# Sinusoidally bent feeds: which way does the crosstalk move?

## Why bending cancels the coupling

**Student.** Two neighbouring feeds of a silicon phased array exchange power because their fields overlap. If both follow the same sinusoid, they still run side by side. Why should the exchange stop? And what happens if I then change the amplitude, the period, the wavelength or the spacing?

**Lecturer.** Take an isolated pair of identical lossless guides. Each carries one mode, of the same polarisation, with effective index $n$ and propagation constant $\beta=2\pi n/\lambda$ at vacuum wavelength $\lambda$. Their centre lines are

$$x_{1,2}(z)=\mp\frac d2+A\cos Kz,\qquad K=\frac{2\pi}{\Lambda}.$$

The field in guide $j$ is $a_j e^{i(\beta s-\omega t)}$, where $s$ is the arc length from $z=0$ and $|a_j|^2$ is the power. We treat each short stretch as a straight parallel pair, without radiation or reflection. For now we also work to first order in the angle $\theta$ between the guides and the $z$ axis. Then $\theta=-AK\sin Kz$, and the coupling coefficient keeps its straight value $\kappa>0$.

**Student.** The curves are copies of each other, so at equal $z$ they have equal arc lengths. Where could a phase difference come from?

**Lecturer.** A guide couples to the point that faces it along the local normal. Guide 2 is guide 1 displaced by $d$ along $x$, and this displacement has a component $d\sin\theta$ along the guides. The point of guide 2 facing the point $s$ of guide 1 therefore has arc length $s-d\sin\theta$, and its field carries the extra phase $-\beta d\sin\theta$. To first order this phase is $\xi\sin Kz$, with

$$\xi=\beta dAK=\frac{4\pi^2 nAd}{\lambda\Lambda}.\tag{1}$$

Taking the amplitudes as constant over that short offset, the coupled-mode equations become

$$\frac{da_1}{dz}=i\kappa\,e^{i\xi\sin Kz}a_2,\qquad \frac{da_2}{dz}=i\kappa\,e^{-i\xi\sin Kz}a_1.\tag{2}$$

Now suppose $\kappa\Lambda\ll1$. The amplitudes change little in one period, so we replace each phase factor by its mean, which is Bessel's integral:

$$\kappa_{\rm eff}=\frac{\kappa}{2\pi}\int_0^{2\pi}e^{\pm i\xi\sin u}\,du=\kappa J_0(\xi).\tag{3}$$

After a whole number $N$ of periods, at $L=N\Lambda$, the averaged equations give

$$\begin{pmatrix}a_1(L)\\a_2(L)\end{pmatrix}=\begin{pmatrix}\cos\kappa_{\rm eff}L&i\sin\kappa_{\rm eff}L\\ i\sin\kappa_{\rm eff}L&\cos\kappa_{\rm eff}L\end{pmatrix}\begin{pmatrix}a_1(0)\\a_2(0)\end{pmatrix}.\tag{4}$$

With light launched in guide 1 alone, the fraction arriving in guide 2 is the crosstalk $X=\sin^2\kappa_{\rm eff}L$, or $10\log_{10}X$ in decibels.

**Student.** So the local coupling is as strong as before, and its contributions cancel?

**Lecturer.** Yes. Near the crests the phase is small and its cosine is positive. On the steep stretches the cosine turns negative once $\xi$ exceeds $\pi/2$. The two parts first balance at the first zero of $J_0$, which is $\xi_0$ = 2.405.

Let a subscript 0 mark the design values. Take $\lambda_0$ = 1310 nm, $d_0$ = 650 nm, $\Lambda_0$ = 20 µm and $N$ = 10, so that $L$ = 200 µm. For our model of the silicon feeds, assume $n_0$ = 2.6 and $\kappa_0$ = 0.01 µm⁻¹, which makes $\kappa_0\Lambda_0$ = 0.20. All the numbers that follow belong to this model. A straight pair would have $X$ = 0.827. Equation (1) puts the null at $A_0$ = 944 nm.

## Predicting the response

**Student.** With $\kappa$ depending on spacing and wavelength, don't I need all of that dependence before I can predict anything?

**Lecturer.** Differentiate (3), using $J_0'=-J_1$:

$$\delta\kappa_{\rm eff}=J_0(\xi)\,\delta\kappa-\kappa J_1(\xi)\,\delta\xi.$$

At the null the first term vanishes, so a change of $\kappa$ alone leaves $\kappa_{\rm eff}$ at zero. To first order in the changes,

$$\frac{\kappa_{\rm eff}}{\kappa_0}=-S\,\frac{\delta\xi}{\xi_0},\qquad \frac{\delta\xi}{\xi_0}=\frac{\delta A}{A_0}+\frac{\delta d}{d_0}-\frac{\delta\Lambda}{\Lambda_0}+\frac{\delta n}{n_0}-\frac{\delta\lambda}{\lambda_0},\tag{5}$$

where $S=\xi_0J_1(\xi_0)$ = 1.25. Whatever raises $\xi$ drives the coupling negative, and whatever lowers $\xi$ drives it positive. For $|\kappa_{\rm eff}L|\ll1$ the crosstalk is $(S\kappa_0L\,\delta\xi/\xi_0)^2$, so doubling either the error or the length quadruples it.

**Student.** Then raise the amplitude by 2 %. Shouldn't more bending give more suppression?

**Lecturer.** The cancellation was already complete. A larger amplitude increases the phase on the steep stretches, and their negative contribution wins. Equation (5) predicts $\kappa_{\rm eff}/\kappa_0$ = −2.50 %.

**Student.** And a period longer by 2 % reduces the slope, so the crests win and the coupling is positive, with the same first-order size. Now I raise the wavelength by 10 nm. Does $\xi$ simply fall by the fraction $\delta\lambda/\lambda_0$?

**Lecturer.** The index changes too. With the group index $n_g=n-\lambda\,dn/d\lambda$, the last two terms of (5) combine into

$$\frac{\delta\xi}{\xi_0}=-\frac{n_g}{n_0}\frac{\delta\lambda}{\lambda_0}.$$

The effective index fixes where the null lies, and the group index fixes how fast a change of wavelength leaves it. Assume $n_g$ = 4.2, which makes the response 1.62 times your estimate. Since $\xi$ falls, the coupling is positive, and the prediction is $\kappa_{\rm eff}/\kappa_0$ = +1.54 %.

**Student.** Finally I move the guides 2 % farther apart. Surely that reduces the crosstalk?

**Lecturer.** It reduces $\kappa$, but $\kappa$ was multiplying zero. It also lengthens the offset $d\sin\theta$, so $\xi$ rises and the coupling goes negative, as it did for the larger amplitude. Moving the guides closer makes it positive. The crosstalk rises in both directions.

## Calculating the response

**Student.** Those are first-order predictions. What does (3) give when $\kappa$ is allowed to change as well?

**Lecturer.** Complete the model with

$$\kappa=\kappa_0e^{\eta\,\delta\lambda-\gamma\,\delta d},\qquad n=n_0-(n_g-n_0)\frac{\delta\lambda}{\lambda_0},$$

and assume $\gamma$ = 10 µm⁻¹ and $\eta$ = 0.01 nm⁻¹. We change one parameter at a time, keep $N$ fixed, and evaluate (1), (3) and (4) without linearising.

| Change | Predicted $\kappa_{\rm eff}/\kappa_0$ (%) | Calculated $\kappa_{\rm eff}/\kappa_0$ (%) | Crosstalk (dB) |
|---|---|---|---|
| $A$ up by 2 % | −2.50 | −2.47 | -26.1 |
| $\Lambda$ up by 2 % | +2.50 | +2.47 | -26.0 |
| $\lambda$ up by 10 nm | +1.54 | +1.70 | -29.4 |
| $d$ up by 2 % | −2.50 | −2.17 | -27.3 |
| $d$ down by 2 % | +2.50 | +2.87 | -24.8 |

Every sign is as predicted. In each row the Bessel factor alone agrees with the prediction to within 2 per cent of its value. The remaining difference in the last three rows comes from $\kappa/\kappa_0$, which is 1.11, 0.878 and 1.14 respectively. This factor makes closing the gap worse than opening it by the same distance.

**Student.** But $|J_0|\le1$ and $\kappa$ decays exponentially. At some point a larger spacing has to help.

**Lecturer.** It does, beyond a maximum. With $J_0$ linearised, $|\kappa_{\rm eff}|$ is proportional to $\delta d\,e^{-\gamma\,\delta d}$, which peaks at $\delta d=1/\gamma$ = 100 nm. With the full Bessel function the peak satisfies

$$\gamma d_0J_0(\xi)+\xi_0J_1(\xi)=0,\qquad \xi=\xi_0\,d/d_0.$$

The first root above $d_0$ lies at $\delta d$ = 90.1 nm, where $\kappa_{\rm eff}/\kappa_0$ = −6.46 % and the crosstalk is -17.8 dB. Up to that point, widening the gap at fixed amplitude makes the pair worse.

The plot below shows $\kappa_{\rm eff}/\kappa_0$ against $\delta d$ with the full and the linearised $J_0$, holding $A_0$ = 944 nm, $\Lambda_0$ = 20 µm and $\lambda_0$ = 1310 nm fixed. Closing the gap drives the coupling steeply positive, while opening it drives the coupling negative, into a broad minimum that the full curve reaches at $\delta d$ = 90.1 nm. Only beyond that minimum does the exponential decay of $\kappa$ win and bring the coupling back towards zero.

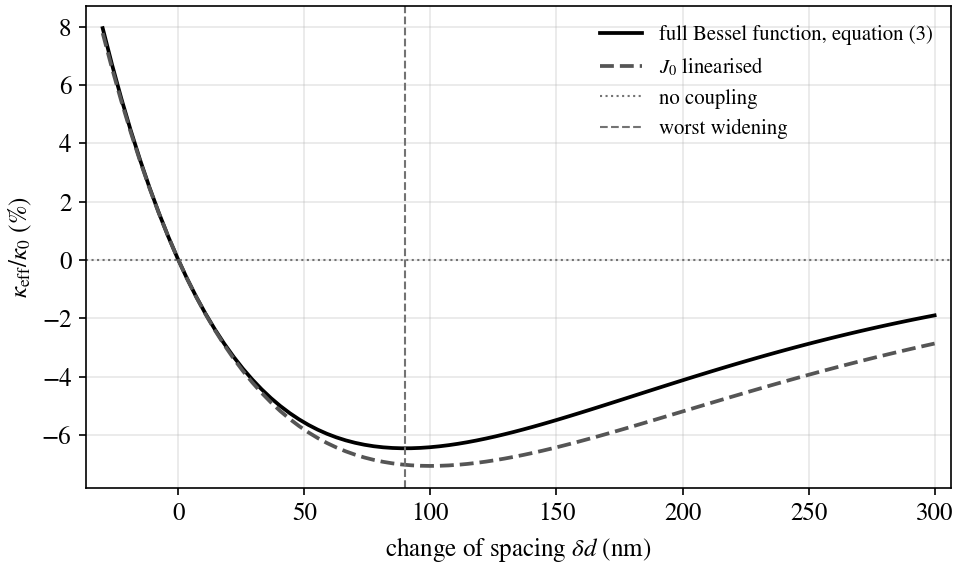

**Student.** The crosstalk is even in $\kappa_{\rm eff}$. Why should I care about its sign?

**Lecturer.** In a phased array both feeds are lit. Launch $a_1=1/\sqrt2$ and $a_2=e^{i\psi}/\sqrt2$, where $\psi$ is the steering phase. Equation (4) gives

$$|a_2(L)|^2-|a_1(L)|^2=\sin(2\kappa_{\rm eff}L)\,\sin\psi.$$

The sign decides which feed gains power, and the imbalance is of first order in the error. For the larger amplitude and $\psi=\pi/2$, the imbalance is −9.87 % of the total power, in favour of guide 1. The crosstalk for the same error is 0.244 %.

## Changing the conditions behind the average

**Student.** You stopped after a whole number of periods. What if I keep the design at its null and end the feeds half a period later?

**Lecturer.** The phase $\xi_0\sin Kz$ has one sign throughout that half period. The cosine of the phase still averages to zero there, but its sine does not, so the crosstalk should rise. Start the extra stretch with $a_1=1$ and $a_2=0$, and integrate (2) to first order in $\kappa_0$:

$$a_2=i\kappa_0\int_0^{\Lambda_0/2}e^{-i\xi_0\sin Kz}\,dz=\frac{\kappa_0\Lambda_0}{2}H,\qquad H=\frac1\pi\int_0^\pi\sin(\xi_0\sin u)\,du.$$

With $H$ = 0.750, the crosstalk $|a_2|^2$ is -22.5 dB, higher than any entry in the table. Power enters guide 2 during the first half of each period and returns during the second.

**Student.** Then I distrust the averaging itself. Double both $A$ and $\Lambda$, so that $\xi$ stays the same. Does really nothing happen?

**Lecturer.** To answer that we solve (2) without averaging. Put $\phi=\xi\sin Kz$ and $b_\pm=a_1e^{-i\phi/2}\pm a_2e^{i\phi/2}$. Then

$$\frac{db_\pm}{dz}=\pm i\kappa\,b_\pm-\frac{i\xi K}{2}\cos(Kz)\,b_\mp.$$

Seek a Floquet solution $\sum_m c_me^{i(q-mK)z}$, with the even $m$ forming $b_+$ and the odd $m$ forming $b_-$. Matching harmonics gives

$$q\,c_m=\left[mK+(-1)^m\kappa\right]c_m-\frac{\xi K}{4}\left(c_{m-1}+c_{m+1}\right).$$

The eigenvalue $q$ nearest zero takes the place of $\kappa_{\rm eff}$. The transfer matrix of one period is unitary with unit determinant and eigenvalues $e^{\pm iq\Lambda}$, so $X\le\sin^2qL$ after whole periods.

Replacing $c_m$ by $(-1)^mc_{-m}$ shows that $q$ is odd in $\kappa$. The first correction to (3) is therefore of order $\kappa^3/K^2$, and doubling the period at the null should quadruple the residual coupling.

Diagonalising with $|m|\le10$ gives $q/\kappa_0$ = −0.0612 % for our design, which bounds the crosstalk by -58.3 dB. With $A$ and $\Lambda$ doubled it gives −0.244 %, larger in magnitude by a factor of 3.99.

**Student.** That leaves the small angle. By (1), the greatest slope at the null is $AK=\xi_0/(\beta d)$ = 0.297, whatever period I choose. With $\kappa$ exponential in the spacing, can you afford to drop the second order?

**Lecturer.** Keep the locally straight pair and the averaging, but use $\tan\theta=-AK\sin Kz$ in full. The spacing along the normal is $d\cos\theta$, the path element is $dz/\cos\theta$, and the phase is $-\beta d\sin\theta$. The sine of the phase averages to zero because $\theta$ is odd in $z$, which leaves

$$\kappa_{\rm eff}=\frac{\kappa}{\Lambda}\int_0^\Lambda e^{\gamma d(1-\cos\theta)}\cos(\beta d\sin\theta)\,\frac{dz}{\cos\theta}.\tag{6}$$

This reduces to (3) as the slope tends to zero at fixed $\xi$. At finite slope two effects compete. The steep stretches are closer together and longer, so their negative contribution gains weight and moves the null to a smaller amplitude. But $|\sin\theta|<|\tan\theta|$ reduces the phase, which moves it to a larger amplitude.

In our model the first effect wins. Equation (6) vanishes at $A$ = 925 nm, which is 2.07 % below $A_0$. A pair drawn with $A_0$ would have $\kappa_{\rm eff}/\kappa_0$ = −3.35 %.

**Student.** That is larger in magnitude than any entry in the table. Do the predictions survive?

**Lecturer.** Start from the null of (6) and repeat the five changes in the same order. The values of $\kappa_{\rm eff}/\kappa_0$ are −3.17 %, +3.11 %, +2.09 %, −2.79 % and +3.65 %. The finite slope enlarges the tabulated responses by factors between 1.23 and 1.29, and it preserves all five signs. A larger amplitude or spacing drives the coupling negative, while a longer period, a longer wavelength or a smaller spacing drives it positive.